# Worked problem: early-time power law of a two-step oxide defect

## Problem

In a model of a SiO₂ gate oxide under constant bias, a precursor site first captures a hole (step 1), after which its Si–O bond ruptures (step 2). Both steps are irreversible and first order. All sites are identical and start empty and intact. The rates are

$$k_i=\nu_i e^{-\beta E_i},\qquad \beta=\frac{1}{k_BT},$$

with these assumed, temperature-independent model parameters:

| Step | $\nu_i$ (s⁻¹) | $E_i$ (eV) |
|---|---|---|
| 1, hole capture | 10 | 0.5 |
| 2, bond rupture | 1 × 10¹³ | 1.5 |

**(a)** Derive the early defect probability $P(t)$ for $m$ serial steps, with an error bound.

**(b)** Find the activation energies of its amplitude and of the time to a fixed probability $P_*$.

**(c)** Evaluate that time for $P_*$ = 1 × 10⁻⁶ at 400 K and 350 K.

**(d)** Check the result against the full two-step solution, and repeat for $P_*$ = 0.1.

## Solution

**(a)** The waiting times $\tau_i$ of the steps are independent, with densities $k_ie^{-k_i\tau_i}$. The defect exists at time $t$ if their sum is at most $t$:

$$P(t)=k_1\cdots k_m\int_{\tau_i\ge0,\ \sum\tau_i\le t}e^{-\sum k_i\tau_i}\,d^m\tau. \tag{1}$$

The region has volume $t^m/m!$, and the integral of any one $\tau_i$ over it is

$$\int_0^t\tau\,\frac{(t-\tau)^{m-1}}{(m-1)!}\,d\tau=\frac{t^{m+1}}{(m+1)!}.$$

Inserting $1-x\le e^{-x}\le1$, valid for $x\ge0$, into (1) gives

$$1-\varepsilon\le\frac{P(t)}{At^m}\le1,\qquad A=\frac{k_1\cdots k_m}{m!},\qquad \varepsilon=\frac{t\sum_i k_i}{m+1}.$$

Thus $P\simeq At^m$ when $k_it\ll1$ for every step, including the fastest.

**(b)** Since $A\propto e^{-\beta\sum E_i}$, the amplitude has the activation energy

$$E_A=-\frac{d\ln A}{d\beta}=\sum_iE_i.$$

The power law reaches $P_*$ at $t_0=(P_*/A)^{1/m}$, so

$$E_t=\frac{d\ln t_0}{d\beta}=\frac1m\sum_iE_i.$$

The amplitude carries the sum and the time carries the mean, provided $\varepsilon(t_0)\ll1$ throughout the temperature range. For our model, $E_A$ = 2 eV and $E_t$ = 1 eV.

**(c)** With $m=2$, $A=k_1k_2/2$. At 400 K,

$t_0$ = [1 × 10⁻⁶ / (3.16 × 10⁻¹² s⁻²)]^½ = 562 s.

| Quantity | 400 K | 350 K |
|---|---|---|
| $k_1$ (s⁻¹) | 5.02 × 10⁻⁶ | 6.31 × 10⁻⁷ |
| $k_2$ (s⁻¹) | 1.26 × 10⁻⁶ | 2.52 × 10⁻⁹ |
| $A$ (s⁻²) | 3.16 × 10⁻¹² | 7.95 × 10⁻¹⁶ |
| $t_0$ (s) | 562.3 | 3.547 × 10⁴ |
| $\varepsilon(t_0)$ | 0.0012 | 0.0075 |

At both temperatures the power law gives $P(t_0)$ to better than one percent. Cooling divides $A$ by 3980 and lengthens $t_0$ by the square root of that factor, 63.1.

**(d)** For $m=2$ and $k_1\ne k_2$, integrating (1) gives

$$P(t)=1-\frac{k_1e^{-k_2t}-k_2e^{-k_1t}}{k_1-k_2}. \tag{2}$$

Solve $P(t_*)=P_*$ numerically at each temperature and define the apparent energy $E_{\rm app}=\Delta\ln t_*/\Delta\beta$ from the differences between the two:

| $P_*$ | $t_*$ at 400 K (s) | $t_*$ at 350 K (s) | $E_{\rm app}$ (eV) |
|---|---|---|---|
| 1 × 10⁻⁶ | 562.6 | 3.561 × 10⁴ | 1.001 |
| 0.1 | 2.211 × 10⁵ | 4.344 × 10⁷ | 1.274 |

The small target reproduces the mean. For the large target, $k_1t_*$ = 27.4 at 350 K, which violates the early-time premise, and $E_{\rm app}$ lies between the mean and $E_2$. In the limit $k_1\to\infty$ at fixed $k_2$ and $t$, equation (2) becomes $1-e^{-k_2t}$. Then $t_*\propto1/k_2$, and the time to a fixed probability has the activation energy $E_2$ of bond rupture alone.

Up to what probability does the power law hold? The plot compares the full solution (2) with $At^2$, cut off at 1, at 400 K and 350 K, with the two targets $P_*$ marked. The two forms coincide at $P_*$ = 1 × 10⁻⁶, but the full solution bends away at a lower probability in the colder oxide, so that at $P_*$ = 0.1 the time $t_*$ exceeds $t_0$ by a factor of 1.24 at 400 K and of 3.87 at 350 K, which raises $E_{\rm app}$ above the mean.

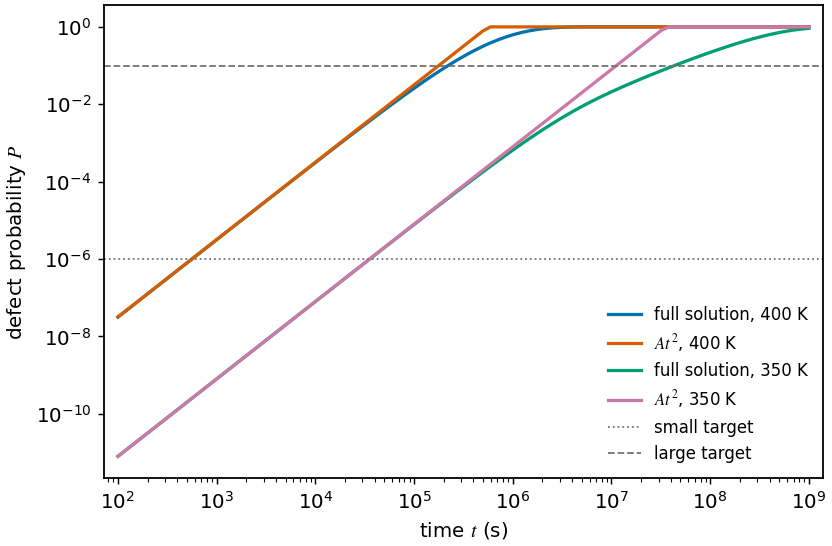

